# Next measurement: leakage current from 300 to 400 K

A reverse-biased diode contains a depleted region with almost no free carriers. A defect there can still produce current by alternately emitting an electron to the conduction band and a hole to the valence band. Each complete cycle generates one electron–hole pair. The figure shows a one-level model of this process at 300 K, for a semiconductor with a 1.419 eV gap. The level energy varies, while the capture cross-sections stay fixed.

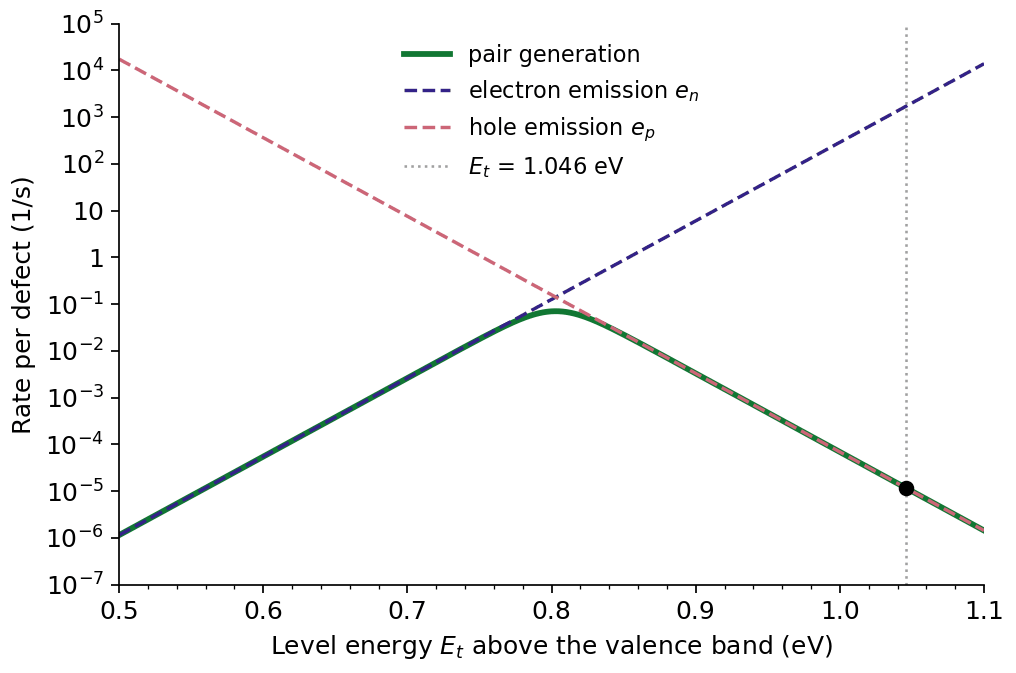

**What the room-temperature current leaves open**

The black dot marks the level we want to identify. Its height $r$ gives the leakage directly. For $2.5\times10^{15}$ defects per cm³ and a depleted width of 1 µm, the current density is

$$J = (4.0\times10^{-8}\ \text{C/cm}^2)\,r .$$

With $r$ read from the axis, a 1 mm² diode should carry about 5 fA.

Now move horizontally left from the dot until you meet the green curve again. A level at that energy would leak just as much, so the current at 300 K cannot tell the two candidates apart.

Their slow steps differ, however. On the right, green follows the salmon line: the defect waits for hole emission. On the left, it follows the dark blue line: the defect waits for electron emission. Heating should therefore reveal two different energy barriers.

**How far apart are the barriers?**

For the right-hand level, the barrier is its height above the valence band, 1.046 eV. For the left-hand one, it is the distance up to the conduction band: subtract your reading from 1.419 eV. You should get about 0.86 eV.

The separation can also be found from the green maximum. Mid-gap is at 0.71 eV; read how far to its right the maximum lies, then double that distance. This offset is what makes the heating test possible. If the maximum lay at mid-gap, two levels with equal leakage would also have equal barriers. Here the hole-emission prefactor is the larger one, so hole emission can match the electron-emission rate across a higher barrier.

**Measurement 1: heat the diode**

Record the leakage at fixed reverse bias between 300 and 400 K. For a barrier $B$, the model predicts

$$\frac{J(T_2)}{J(T_1)}=\left(\frac{T_2}{T_1}\right)^2\exp\left[\frac{B}{k}\left(\frac{1}{T_1}-\frac{1}{T_2}\right)\right],$$

where $T_1$ and $T_2$ are the two temperatures and $k$ is Boltzmann's constant. With energies, cross-sections and depleted width held constant, the estimates for 1 mm² are:

| Candidate | Increase, 300 to 400 K | Current at 400 K |
|---|---:|---:|
| Right of the maximum | about $4\times10^4$ | about 0.2 nA |
| Left of the maximum | about $7\times10^3$ | about 0.03 nA |

Heating thus lifts the signal out of the femtoampere range and separates the candidates by a factor of about six. Plot $\ln(J/T^2)$ against $1/T$; the slope is $-B/k$. Repeat at several biases, and on diodes of different area and perimeter, to identify surface leakage and field-assisted emission.

**Measurement 2: check the charge transient**

In a real crystal, the gap changes with temperature and capture may itself be thermally activated. Either effect can alter the slope by an amount that matters beside the expected difference. A second test at 300 K avoids relying on that slope.

Fill the defects with electrons, restore the reverse bias and follow the capacitance. For the right-hand candidate, go straight up from the black dot to the dark blue line. The inverse of that rate is the emptying time: a little over half a millisecond. The left-hand candidate should show almost no transient, because in the depleted region it already holds an electron nearly all the time.

**Decision**

A steep thermal rise together with a fast electron transient would support the level at the dot. A weaker rise without that transient would favour its partner on the left. Any other combination would call for measuring the two capture cross-sections against temperature before assigning a level energy.

Run time: the run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
